In a relativistic Thomas-Fermi model, electrons fill local momentum states up to $p$, so $n=p^3/3\pi^2$. In Rydberg atomic units, $p^2=W+\alpha^2W^2/4$, where $W$ is the kinetic energy at the Fermi level and $\alpha$ the fine-structure constant. Here $W$ is minus the potential energy in the unscreened field of a uniformly charged nucleus of radius $R$. Each simple law keeps one piece of this.

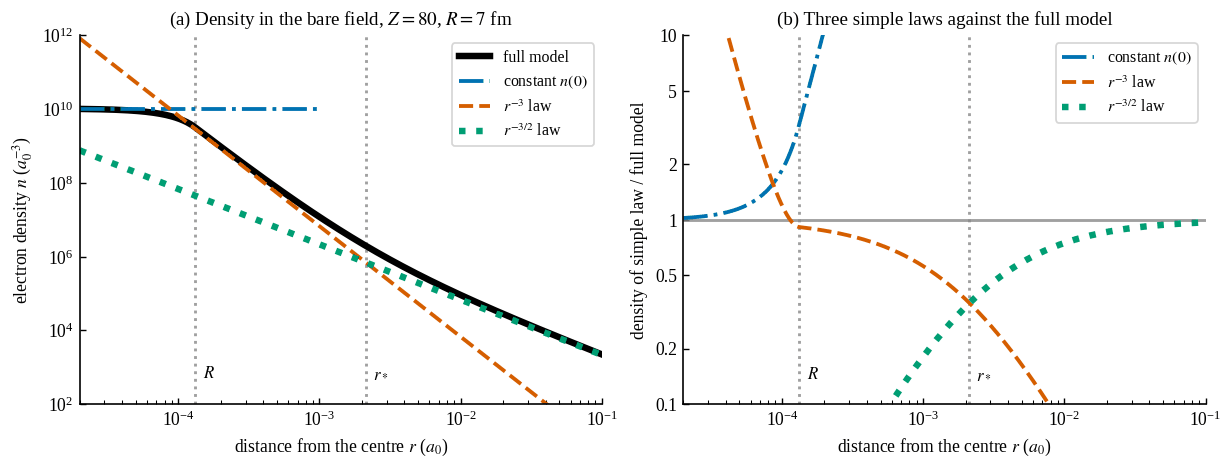

Outside the nucleus $W=2Z/r$. Keeping only the linear term gives $r^{-3/2}$, best far out; keeping only the quadratic term gives $r^{-3}$, best closer in. Both terms are positive, so both laws run below 1 in panel (b). At $r_*$ the terms are equal: each law has half of $p^2$, hence $2^{-3/2}$ of the density, the height of the orange-teal crossing.

Inside $R$ the potential levels off, and the constant wins near the centre. The orange curve passes through 1 just left of $R$ by cancellation: its point-charge field is too strong, its missing linear term too weak.

Now compare the blue-orange crossing with the orange-teal one. Even with the best law at every radius, the largest factor of error sits at $r_*$, not at the nuclear surface. These are model densities; a local Fermi gas does not describe a real atom this deep inside the K shell.